# Solution key: hydrogen in a clamped niobium film

## Question

A niobium wiring film is bonded to a rigid substrate and takes up hydrogen from H₂ gas at 300 K. Treat the hydrogen as a mean-field lattice gas (Lacher–Alefeld model) and find

- (a) the isotherm $\mu(\theta)$ and its critical temperature $T_c$ in terms of the attraction parameter $W$; [5 marks]
- (b) the elastic part of $W$ for a crystal with free surfaces; [5 marks]
- (c) $T_c$ of the clamped film, and whether its isotherm rises monotonically at 300 K. [6 marks]

**Data.** The compiled room-temperature elastic constants of Nb listed by D. N. Blaschke are $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa. The film is modelled as an elastically isotropic medium with the Voigt averages of these constants, held fixed at all temperatures and hydrogen contents:

$$B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \nu=\frac{3B-2G}{2(3B+G)} .$$

This gives $B=$ 172 GPa, $G=$ 39.6 GPa and $\nu=$ 0.393.

The remaining parameters are assumed:

- volume per metal atom $\Omega=$ 18 Å³;
- expansion of a free crystal per dissolved H atom $v_H=$ 3 Å³;
- one hydrogen site per metal atom, so that the occupancy $\theta$ equals the ratio $x=$ H/Nb;
- a non-elastic, short-range attraction $W_s=$ 40 meV, unaffected by clamping.

**Conventions.** Tensile stress and expansion are positive. A positive $W$ means attraction. Energies are counted from half the enthalpy of a gas molecule at the given temperature, so $E_0-W\theta$ is the heat of solution $\Delta H$ per H atom. $T_c$ is the temperature below which the isotherm of a homogeneous crystal has a falling stretch. Clamping means that both in-plane strains are zero while the top face is free of traction. The film neither yields nor detaches.

## An attempt that is wrong

**The following attempt contains an error, and its answer to part (c) is wrong.**

**A1.** The free energy per site, with random mixing, is

$$f=E_0\theta-\tfrac12W\theta^2+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

**A2.** Differentiation gives

$$\mu=E_0-W\theta+kT\ln\frac{\theta}{1-\theta},\qquad kT_c=\frac W4 .$$

**A3.** For a crystal with free surfaces the elastic part of the heat of solution obeys

$$\frac{d\Delta H}{dx}=-\gamma\,\frac{Bv_H^2}{\Omega},\qquad \gamma=\frac{2(1-2\nu)}{3(1-\nu)} .$$

**A4.** "This expression contains only constants of the metal and of the dissolved atom. The elastic attraction is therefore the same in the clamped film, and $W=W_s+\gamma Bv_H^2/\Omega$."

**A5.** With $\gamma=$ 0.235, the elastic part is 126 meV and the sum is $W=$ 166 meV. Hence $T_c=$ 482 K.

**A6.** "The film is below its critical temperature at 300 K. Its isotherm falls between $\theta=$ 0.193 and $\theta=$ 0.807."

The limits in A6 are the roots of $d\mu/d\theta=0$, namely $\theta=\tfrac12\left(1\pm\sqrt{1-T/T_c}\right)$.

## The symptom

The attempt gives the clamped film and the free crystal the same $W$. Their energies can then differ at most by a term linear in $\theta$. An energy balance contradicts this.

Load a free sheet to occupancy $\theta$. Each of its edges grows by the fraction

$$\varepsilon_0=\frac{\theta v_H}{3\Omega}.$$

Now press the sheet back to its original in-plane size, leaving the top face free. This is the state of the clamped film. Write $L=B+\tfrac43G$ and $\lambda=B-\tfrac23G$. The added in-plane strains are $-\varepsilon_0$, and zero normal stress requires

$$L\varepsilon_{zz}-2\lambda\varepsilon_0=0 .$$

The in-plane stress is therefore

$$\sigma=-(L+\lambda)\varepsilon_0+\lambda\varepsilon_{zz}=-M\varepsilon_0,\qquad M=L+\lambda-\frac{2\lambda^2}{L}=\frac{(L-\lambda)(L+2\lambda)}{L}.$$

Since $L-\lambda=2G$ and $L+2\lambda=3B$,

$$M=\frac{18BG}{3B+4G}=\frac{3B(1-2\nu)}{1-\nu}.$$

Two in-plane directions each take the work $\tfrac12M\varepsilon_0^2$ per volume. The energy per site rises by

$$\Delta f=\Omega M\varepsilon_0^2=\frac{Mv_H^2}{9\Omega}\,\theta^2 .$$

At $\theta=\tfrac12$ the model film carries a compressive stress of magnitude 5.05 GPa, and $\Delta f$ is 15.8 meV per site. The attempt has no such quadratic term. A shift of $E_0$ cannot supply it, because $E_0$ multiplies the first power of $\theta$.

## The faulty line

The faulty line is **A4**. Lines A1 to A3 are correct. The constants in A3 belong to the metal, but the factor $\gamma$ was obtained for traction-free surfaces. That condition is part of the result, and A4 drops it. The film's $W$ and $T_c$ in A5 and the limits in A6 rest on A4 and fall with it.

## The mended derivation

### (a) Isotherm and critical temperature

Let each H atom feel the energy $-W\theta$ from all the others. Each pair is shared by two atoms, so the interaction energy per site is $-\tfrac12W\theta^2$. Stirling's formula for the number of ways to fill a fraction $\theta$ of many sites gives the entropy per site

$$-k\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

This confirms A1, and its derivative confirms the isotherm in A2. The heat of solution $\Delta H=E_0-W\theta$ is linear in $\theta$. [3]

The slope of the isotherm is

$$\frac{d\mu}{d\theta}=-W+\frac{kT}{\theta(1-\theta)} .$$

The second term is smallest at $\theta=\tfrac12$, where it equals $4kT$. For $W>0$ a falling stretch therefore exists when $4kT<W$, so $kT_c=W/4$. For $W\le0$ the slope is positive at every $T>0$, and there is no critical temperature. [2]

### (b) Elastic attraction with free surfaces

**Step 1: the dissolved atom as a dilation centre.** Let an H atom have the energy $-P\,e$ in a region of dilatation $e$ (relative volume change), with constant $P$. For $c=\theta/\Omega$ centres per volume, the mean hydrostatic stress is

$$\bar\sigma=B\bar e-Pc .$$

In a body with free surfaces the mean stress is zero, so $\bar e=Pc/B$. The volume change per atom is thus $v_H=P/B$, which fixes $P=Bv_H$. [1]

**Step 2: one centre in an infinite medium.** The displacement $\mathbf u$ is radial and free of rotation. Equilibrium reads

$$L\,\nabla(\nabla\cdot\mathbf u)=P\,\nabla\delta(\mathbf r),$$

and for a field that decays at infinity

$$\nabla\cdot\mathbf u=\frac PL\,\delta(\mathbf r).$$

The dilatation vanishes everywhere except at the centre itself. Two dilation centres in an infinite isotropic medium therefore do not interact. The volume change located at the core is

$$\frac PL=\frac BL\,v_H=(1-\gamma)v_H,\qquad \gamma=1-\frac BL=\frac{4G}{3B+4G}.$$

Inserting $G=3B(1-2\nu)/[2(1+\nu)]$ gives

$$\gamma=\frac{2(1-2\nu)}{3(1-\nu)} .$$

[2]

**Check with a free sphere.** Outside the core $u=A/r^2$, with $4\pi A=(1-\gamma)v_H$. The radial stress at radius $R$ is $-4GA/R^3$. Freeing the surface of a sphere of this radius means adding a uniform tension $4GA/R^3$, which expands the sphere by

$$\frac{4\pi R^3}{3}\cdot\frac{4GA}{BR^3}=4\pi A\,\frac{4G}{3B}.$$

The total is $4\pi A\,(1+4G/3B)=4\pi A\,L/B=v_H$, as Step 1 requires. The part contributed by the surface is $\gamma v_H$.

**Step 3: the dilatation felt by another H atom.** For uniformly distributed centres the mean dilatation consists of the cores and a smooth remainder $e_s$ created by the boundaries:

$$\bar e=(1-\gamma)v_Hc+e_s .$$

An H atom added between the cores feels $e_s$ and gains the energy $-Bv_He_s$. Setting this equal to $-W_{el}\theta$ and writing the mean dilatation as a fraction $s$ of its free value, $\bar e=s\,v_Hc$, gives

$$W_{el}=\frac{Bv_H^2}{\Omega}\,(s-1+\gamma).$$

The boundary condition enters through $s$. [1]

**Step 4: free surfaces.** Here $s=1$, so

$$W_{el}=\gamma\,\frac{Bv_H^2}{\Omega},\qquad \frac{d\Delta H}{dx}\bigg|_{el}=-\gamma\,\frac{Bv_H^2}{\Omega}.$$

This is line A3. For the model crystal $W_{el}=$ 126 meV. [1]

### (c) The clamped film

The in-plane strains vanish, so the mean dilatation is the normal strain, $\bar e=\varepsilon_{zz}$. The top face carries no traction:

$$\sigma_{zz}=L\bar e-Pc=0\quad\Rightarrow\quad \bar e=\frac{P}{L}\,c=(1-\gamma)v_Hc .$$

Hence $s=1-\gamma$ and

$$W_{el}^{film}=0 .$$

The film expands along its normal by just the volume of the cores. Nothing remains for another H atom to feel, and the elastic attraction is gone. [3]

**Check against the energy balance.** The term $\Delta f$ found above adds

$$\frac{d^2\Delta f}{d\theta^2}=\frac{2Mv_H^2}{9\Omega}$$

to the slope of the isotherm. With $M=\tfrac92\gamma B$ this is $+\gamma Bv_H^2/\Omega$. It cancels the free-surface slope $-\gamma Bv_H^2/\Omega$, in agreement with $W_{el}^{film}=0$. The cancellation holds whatever the values of $B$, $\nu$, $v_H$ and $\Omega$. [1]

What remains is the short-range attraction:

$$W^{film}=W_s,\qquad T_c^{film}=\frac{W_s}{4k}=\text{116 K}.$$

At 300 K the film is above this temperature, so its isotherm rises monotonically at every occupancy. [2]

The isotherm of the clamped film rises throughout, whereas that of the free crystal falls between $\theta=$ 0.193 and $\theta=$ 0.807. The curves show $\mu-E_0$ against $\theta$ at 300 K, with $W=$ 40 meV for the film and $W=$ 166 meV for the free crystal.

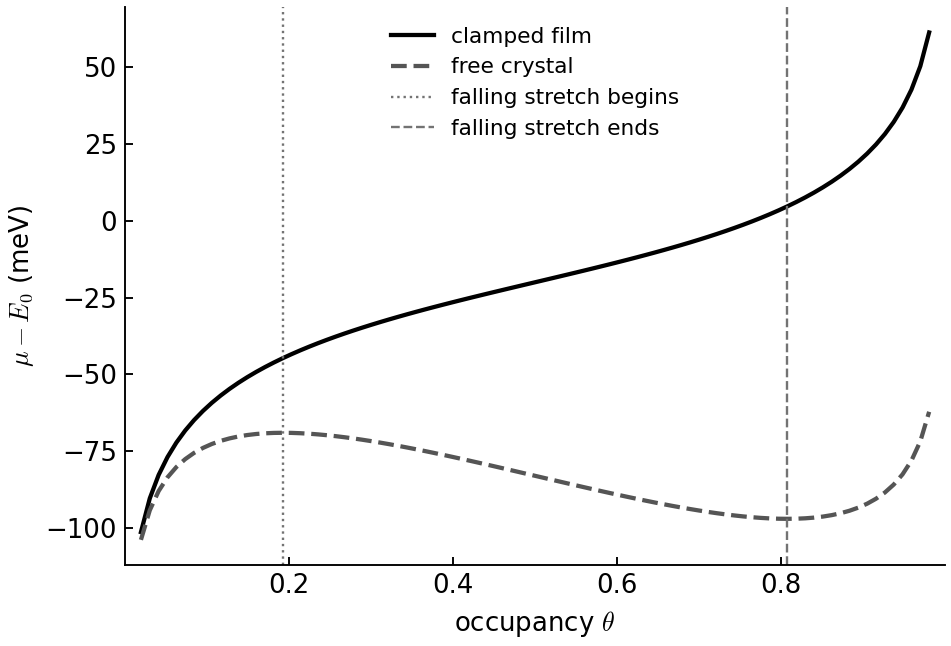

## Size of the error

The attempt overestimates $W$ by the whole free-surface elastic term. For the model film at 300 K the consequences are as follows.

| Quantity | Attempt | Mended |
|---|---|---|
| $W$ (meV) | 166 | 40 |
| $T_c$ (K) | 482 | 116 |
| $d\mu/d\theta$ at $\theta=\tfrac12$ (meV) | −62.7 | 63.4 |
| Falling stretch of the isotherm | present | absent |

The critical temperature is too high by

$$\frac{\gamma Bv_H^2}{4k\Omega}=\text{366 K},$$

which is a factor of 4.15. The sign of the slope at half filling is wrong as well.

The error also reaches the gas pressure. In equilibrium with an ideal gas of H₂ molecules, $2\mu$ equals the chemical potential of a molecule, so at fixed temperature $p\propto\exp(2\mu/kT)$. With the same $E_0$ in both calculations, the attempt places $\mu$ too low by $\theta\gamma Bv_H^2/\Omega$. The pressures needed to hold the film at occupancy $\theta$ then differ by

$$\frac{p_{mended}}{p_{attempt}}=\exp\left(\frac{2\theta\,\gamma Bv_H^2}{\Omega kT}\right).$$

At $\theta=\tfrac12$ this ratio is 132.

## Three boundary conditions compared

The formula of Step 3 also covers a crystal held at fixed size in all three directions, for which $s=0$. The total $W=W_s+W_{el}$ follows for each case:

| Boundary condition | $s$ | $W_{el}$ | Total $W$ (meV) | $T_c$ |
|---|---|---|---|---|
| All surfaces free | $1$ | $+\gamma Bv_H^2/\Omega$ | 166 | 482 K |
| Film clamped in plane, top free | $1-\gamma$ | $0$ | 40 | 116 K |
| Clamped in all directions | $0$ | $-(1-\gamma)Bv_H^2/\Omega$ | −370 | none |

In the last case the elastic repulsion outweighs $W_s$, and by part (a) the isotherm rises at every temperature. The value that the attempt gave to the film belongs to the first row.

## Answers for marking

- (a) $\mu=E_0-W\theta+kT\ln[\theta/(1-\theta)]$ and $kT_c=W/4$, reached at $\theta=\tfrac12$.
- (b) $W_{el}=\gamma Bv_H^2/\Omega$ with $\gamma=2(1-2\nu)/[3(1-\nu)]$, for free surfaces.
- (c) $W_{el}=0$ for the isotropic film clamped in plane. The model film has $T_c=$ 116 K, and its isotherm at 300 K rises monotonically.

An answer that carries the free-surface value into part (c) loses the first four marks of that part. The last two are given if $T_c$ and the slope are then evaluated consistently.